\section*{Response of the small-signal current of a NAND string}

\subsection*{Model and question}

A planar NAND string consists of $N$ floating-gate cells in series. Cell $i=1,\dots,N$ lies between nodes at potentials $V_{i-1}$ and $V_i$, with $V_0=0$ at the source line and $V_N=V_{BL}>0$ at the bit line. Gate voltages $V_{Gi}$ are measured from the source line. Premises:
\begin{enumerate}
\item Each cell is an n-channel square-law transistor of gain $b_i$ and threshold $V_{Ti}$, both referred to its control gate. Stored charge acts through $V_{Ti}$ and leaves $b_i$ unchanged. Neither quantity depends on the read biases or on the state of other cells.
\item Select transistors, junctions and lines have zero resistance, and nothing leaks. One steady current $I$ therefore flows through all cells, from bit line to source line.
\item Every overdrive $U_i=V_{Gi}-V_{Ti}$ exceeds $V_{BL}$, so every cell is in the triode region.
\end{enumerate}

In a read, the selected cell has the voltage $V_R$ on its gate. The other $N-1$ cells, the pass cells, have $V_{\mathrm{pass}}$. The reference string has $N=32$ cells, all erased, with the selected cell at the source end. Its biases are $V_{BL}=0.05$~V, $V_R=0$~V and $V_{\mathrm{pass}}=6$~V. We assume a common gain $b=40\ \mu\mathrm{A/V^2}$ and an erased threshold $V_E=-2$~V. All numbers below belong to this model string.

\paragraph{Question.} Starting each time from the reference string, find the sign and size of the change in current when
\begin{enumerate}
\item[(a)] the gain of all cells, or of the selected cell alone, is lowered by $20$\,\%;
\item[(b)] the pass voltage is raised by $\Delta V=1$~V;
\item[(c)] the read voltage is raised by the same $\Delta V$;
\item[(d)] one pass cell, or every pass cell, is programmed to an assumed threshold $V_Q=3$~V;
\item[(e)] the number of cells is doubled;
\item[(f)] the bit-line voltage is doubled;
\item[(g)] the selected cell is the one at the bit-line end.
\end{enumerate}

\subsection*{String current}

Cell $i$ has gate-source overdrive $U_i-V_{i-1}$ and drain-source voltage $V_i-V_{i-1}$. With $\bar V_i=(V_i+V_{i-1})/2$ the square law reads
\begin{equation}\label{eq:cell}
\begin{aligned}
I&=b_i\left[(U_i-V_{i-1})(V_i-V_{i-1})-\tfrac12(V_i-V_{i-1})^2\right]\\
&=b_i\,(U_i-\bar V_i)(V_i-V_{i-1}).
\end{aligned}
\end{equation}
Solve for the voltage drop and add over the cells. The drops sum to $V_{BL}$:
\begin{equation}\label{eq:sum}
V_{BL}=I\sum_{i=1}^N\frac{r_i}{1-\bar V_i/U_i},\qquad r_i=\frac{1}{b_iU_i}.
\end{equation}
The node potentials rise along the string, so $0<\bar V_i<V_{BL}$. Deep triode means $V_{BL}\ll U_{\min}$, where $U_{\min}$ is the smallest overdrive. In this limit each denominator tends to one and $I$ tends to the small-signal current
\begin{equation}\label{eq:I0}
I_0=\frac{V_{BL}}{R},\qquad R=\sum_{i=1}^N\frac{1}{b_i\,(V_{Gi}-V_{Ti})}.
\end{equation}
Each denominator in \eqref{eq:sum} lies between $1-V_{BL}/U_{\min}$ and $1$, which bounds the error:
\begin{equation}\label{eq:bound}
I_0\left(1-\frac{V_{BL}}{U_{\min}}\right)<I<I_0 .
\end{equation}

For the erased string write $U_s=V_R-V_E$ and $U_p=V_{\mathrm{pass}}-V_E$, with cell resistances $r_s=1/(bU_s)$ and $r_p=1/(bU_p)$. Then $R=r_s+(N-1)r_p$ and
\begin{equation}\label{eq:Neff}
I_0=\frac{bU_pV_{BL}}{N_{\mathrm{eff}}},\qquad N_{\mathrm{eff}}=N-1+\frac{U_p}{U_s}.
\end{equation}
The selected cell counts as $U_p/U_s$ pass cells. If no gate is above $V_{\mathrm{pass}}$ and no threshold is below $V_E$, every $r_i$ is at least $r_p$. The maximum read current is then
\begin{equation}\label{eq:max}
I_{\max}=\frac{bU_pV_{BL}}{N},
\end{equation}
reached in the erased string at $V_R=V_{\mathrm{pass}}$. It falls as $1/N$.

Reference values: $U_s=2.0$~V, $U_p=8.0$~V, $r_s=12.5$~k$\Omega$ and $r_p=3.125$~k$\Omega$. Hence $N_{\mathrm{eff}}=35$, $R=109.4$~k$\Omega$ and $I_0=457.1$~nA, against $I_{\max}=500.0$~nA. By \eqref{eq:bound}, $I$ lies less than $2.5$\,\% below $I_0$. None of the changes (a) to (e) lowers $U_{\min}$, so this bound holds for them too, and they are worked out for $I_0$.

\subsection*{A rule for predictions}

Define the share of cell $i$ as $w_i=r_i/R$. The shares sum to one, and in deep triode $w_i$ is the fraction of $V_{BL}$ that drops across the cell. The selected cell and the group of all pass cells have
\begin{equation}\label{eq:shares}
w_s=\frac{U_p/U_s}{N_{\mathrm{eff}}}=0.114,\qquad w_p=\frac{N-1}{N_{\mathrm{eff}}}=0.886.
\end{equation}
Multiply the conductances $b_iU_i$ of a group of total share $w$ by a common factor $1+x$, with $x>-1$. Primes mark values after the change. Then $R'/R=1-w+w/(1+x)$, and the relative change of current is
\begin{equation}\label{eq:rule}
\delta=\frac{I_0'}{I_0}-1=\frac{wx}{1+(1-w)x}.
\end{equation}
The denominator is positive. Three rules follow.
\begin{itemize}
\item Sign: $\delta$ has the sign of $x$.
\item Size: to first order in $x$, $\delta$ equals $wx$, the share times the relative change of conductance.
\item Correction: for $w<1$ the estimate $wx$ overstates a rise and understates a fall, because
\end{itemize}
\begin{equation}\label{eq:corr}
wx-\delta=\frac{w(1-w)x^2}{1+(1-w)x}\ge 0 .
\end{equation}
For $w<1$ and $x\to\infty$, $\delta$ rises to the ceiling $w/(1-w)$, at which the group is a short circuit.

\subsection*{(a) Lower gain}

\emph{Reasoning.} Here $x=-0.20$, so the current falls. If all cells change, $w=1$ and the current falls in proportion to the gain. If the selected cell alone changes, $w=w_s$: the estimate is $-2.3$\,\%, and the fall must be larger than that.

\emph{Calculation.} With all gains lowered, \eqref{eq:I0} gives $R'=136.7$~k$\Omega$ and $\delta=-20.0$\,\%. With the selected cell alone, $R'=112.5$~k$\Omega$ and $\delta=-2.8$\,\%.

\subsection*{(b) Higher pass voltage}

\emph{Reasoning.} The pass overdrive grows by the fraction $x=\Delta V/U_p=0.125$, so the current rises. The pass cells hold most of the resistance, so most of this fraction reaches the current: $w_px=+11.1$\,\%. Since $(1-w_p)x=0.014$, the result should lie just below the estimate.

\emph{Calculation.} Each pass cell now has $2.78$~k$\Omega$. This gives $R'=98.6$~k$\Omega$ and $\delta=+10.9$\,\%.

\subsection*{(c) Higher read voltage}

\emph{Reasoning.} The current rises again. The same voltage step is now a larger fraction of the overdrive, $x=\Delta V/U_s=0.50$, but it acts on the smaller share $w_s$. The estimate is $+5.7$\,\%, less than in (b). Since $(1-w_s)x=0.44$, the downward correction is larger than in (b).

\emph{Calculation.} The selected cell drops to $8.33$~k$\Omega$. This gives $R'=105.2$~k$\Omega$ and $\delta=+4.0$\,\%. No read voltage can raise $I_0$ by more than the ceiling $w_s/w_p=12.9$\,\%.

A step in the pass voltage is compared with the same step in the read voltage in the figure, which shows $\delta$ and its estimate $wx$ against $\Delta V$, starting from the reference string with $N=32$, $U_s=2.0$~V and $U_p=8.0$~V. The response to the pass voltage is the larger one and stays close to its estimate. The response to the read voltage bends away from its estimate and remains below the ceiling, because the resistance of the pass cells is unchanged.

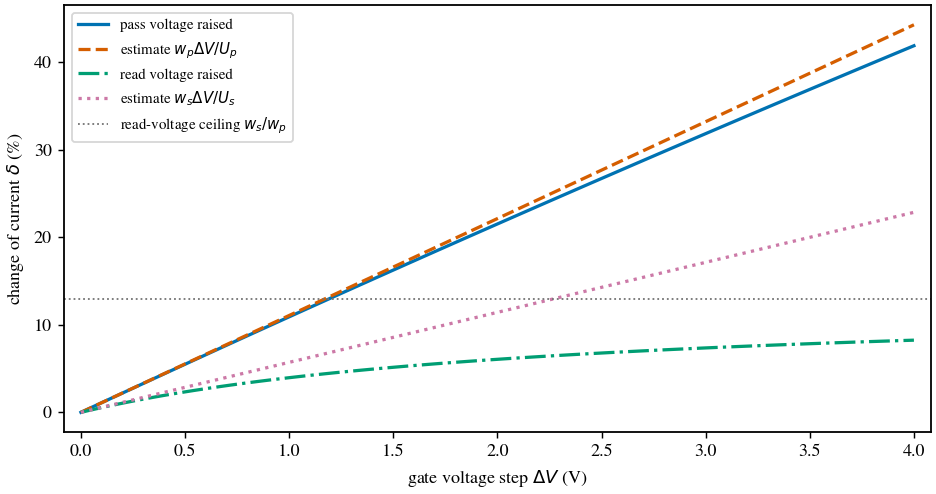

The first-order responses per volt in (b) and (c) are in the ratio
\begin{equation}\label{eq:ratio}
\frac{\partial I_0/\partial V_{\mathrm{pass}}}{\partial I_0/\partial V_R}
=\frac{w_p/U_p}{w_s/U_s}=(N-1)\left(\frac{U_s}{U_p}\right)^2=1.94.
\end{equation}
The read voltage becomes the stronger control when $U_s$ is below $U_p/\sqrt{N-1}=1.44$~V.

\subsection*{(d) Programmed pass cells}

\emph{Reasoning.} Programming lowers the overdrive of a pass cell to $U_q=V_{\mathrm{pass}}-V_Q=3.0$~V. Thus $x=U_q/U_p-1=-0.625$, and the current falls although the selected cell is unchanged. One cell has the share $1/N_{\mathrm{eff}}$, for an estimate of $-1.8$\,\%. The denominator of \eqref{eq:rule} is then near $1+x$, which is below $1/2$, so expect more than twice this loss. For all pass cells the estimate is $w_px=-55.4$\,\%. The denominator is now near one, so the loss should exceed the estimate by a small fraction of itself.

\emph{Calculation.} Each programmed cell adds $r_p(U_p/U_q-1)=5.21$~k$\Omega$ to $R$. With $n$ such cells,
\begin{equation}\label{eq:pattern}
\frac{I_0'}{I_0}=\left[1+\frac{n}{N_{\mathrm{eff}}}\left(\frac{U_p}{U_q}-1\right)\right]^{-1}.
\end{equation}
For $n=1$, $\delta=-4.5$\,\%. For $n=N-1$, $R'=270.8$~k$\Omega$ and $\delta=-59.6$\,\%. The current is halved at $n=N_{\mathrm{eff}}/(U_p/U_q-1)=21$.

The positions of the programmed cells do not enter \eqref{eq:pattern}. Depending on the data in the pass cells, the same erased cell gives a small-signal current between $184.6$ and $457.1$~nA. A sense level meant to recognise it as erased for every data pattern must lie below the lower value.

\subsection*{(e) Twice as many cells}

\emph{Reasoning.} Added cells add resistance, so the current falls. By \eqref{eq:max}, $I_{\max}$ is halved, which gives the estimate $\delta=-1/2$. The read current follows $1/N_{\mathrm{eff}}$ instead, with $N_{\mathrm{eff}}=N+c$ and $c=U_p/U_s-1=3$. The excess $c$ of the selected cell is not doubled, so $I_0$ falls by less than half.

\emph{Calculation.} From \eqref{eq:Neff},
\begin{equation}\label{eq:length}
\frac{I_0'}{I_0}=\frac{N+c}{2N+c}=\frac12+\frac{c}{2(2N+c)}=0.522.
\end{equation}
The string of $64$ cells has $R'=209.4$~k$\Omega$ and $\delta=-47.8$\,\%. The ratio tends to $1/2$ for $N\gg c$, where $I_0$ also follows the $1/N$ law.

To restore the reference current by the pass voltage alone, with $V_{BL}$ and $V_R$ fixed, the total pass resistance must return to its old value: $(2N-1)/U_p'=(N-1)/U_p$. This requires $V_{\mathrm{pass}}=V_E+U_p'=14.3$~V.

\subsection*{(f) Twice the bit-line voltage}

\emph{Reasoning.} By \eqref{eq:I0}, $I_0$ doubles. The higher node potentials also reduce every local overdrive $U_i-\bar V_i$ in \eqref{eq:cell}, so $I$ grows by a factor below two. To size the deficit, insert the leading-order potentials $\bar V_i=\theta_iV_{BL}$, where $\theta_i=\sum_{j<i}w_j+w_i/2$, into \eqref{eq:sum} and expand:
\begin{equation}\label{eq:second}
I=I_0\left[1-\kappa V_{BL}+O(V_{BL}^2)\right],\qquad
\kappa=\sum_{i=1}^N\frac{w_i\theta_i}{U_i}.
\end{equation}
With $W_i=\sum_{j\le i}w_j$ one has $w_i\theta_i=(W_i^2-W_{i-1}^2)/2$, so $\sum_i w_i\theta_i=1/2$. For the selected cell at position $k$ this leaves
\begin{equation}\label{eq:kappa}
\kappa_k=\frac{1}{2U_p}+w_s\theta_k\left(\frac1{U_s}-\frac1{U_p}\right),\qquad
\theta_k=\frac{k-1}{N_{\mathrm{eff}}}+\frac{w_s}{2}.
\end{equation}
Here $\kappa_1=0.0649\ \mathrm{V^{-1}}$. In (f) and (g), $\delta$ denotes $I'/I-1$. The estimate is $\delta\approx1-2\kappa_1V_{BL}=+99.35$\,\%, with $V_{BL}$ the reference value.

\emph{Calculation.} Write \eqref{eq:cell} as $I/b=U_i(V_i-V_{i-1})-(V_i^2-V_{i-1}^2)/2$ and add over the pass cells. The inner node potentials cancel, so these cells act as one transistor of gain $b/(N-1)$. With $v$ the potential between it and the selected cell,
\begin{equation}\label{eq:source}
\frac Ib=U_sv-\frac{v^2}{2}
=\frac{U_p(V_{BL}-v)-(V_{BL}^2-v^2)/2}{N-1}.
\end{equation}
On $0\le v\le V_{BL}$ one expression rises from zero and the other falls to zero, so there is one root. It gives $I=455.7$~nA at the reference bias, within the bound \eqref{eq:bound}, and $I'=908.3$~nA at twice that bias. Hence $\delta=+99.35$\,\%.

\subsection*{(g) Selected cell at the bit-line end}

\emph{Reasoning.} The sum \eqref{eq:I0} does not depend on the order of the cells, so $I_0$ is unchanged and the relative change to first order in $V_{BL}$ comes from $\kappa$. The move puts the cell with the smallest overdrive at the highest channel potential, so the current should fall. Since $\theta_N-\theta_1=w_p$, \eqref{eq:second} and \eqref{eq:kappa} give
\begin{equation}\label{eq:position}
\delta\approx-(\kappa_N-\kappa_1)V_{BL}
=-w_sw_p\left(\frac1{U_s}-\frac1{U_p}\right)V_{BL}=-0.190\,\%.
\end{equation}

\emph{Calculation.} Exchange the two transistors in \eqref{eq:source}:
\begin{equation}\label{eq:drain}
\frac Ib=\frac{U_pv-v^2/2}{N-1}=U_s(V_{BL}-v)-\frac{V_{BL}^2-v^2}{2}.
\end{equation}
The root gives $I'=454.8$~nA and $\delta=-0.194$\,\%, the smallest change in magnitude of all those considered.

\subsection*{Results}

Rows (a) to (e) compare small-signal currents with $I_0=457.1$~nA. Rows (f) and (g) compare square-law currents with $I=455.7$~nA.

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & Estimate (\%) & Calculated (\%) & New current (nA)\\
\hline
(a) gain, all cells & $-20.0$ & $-20.0$ & $365.7$\\
(a) gain, selected cell & $-2.3$ & $-2.8$ & $444.4$\\
(b) pass voltage & $+11.1$ & $+10.9$ & $507.0$\\
(c) read voltage & $+5.7$ & $+4.0$ & $475.2$\\
(d) one pass cell programmed & $-1.8$ & $-4.5$ & $436.4$\\
(d) all pass cells programmed & $-55.4$ & $-59.6$ & $184.6$\\
(e) string length & $-50.0$ & $-47.8$ & $238.8$\\
(f) bit-line voltage & $+99.35$ & $+99.35$ & $908.3$\\
(g) position & $-0.190$ & $-0.194$ & $454.8$\\
\hline
\end{tabular}
\end{center}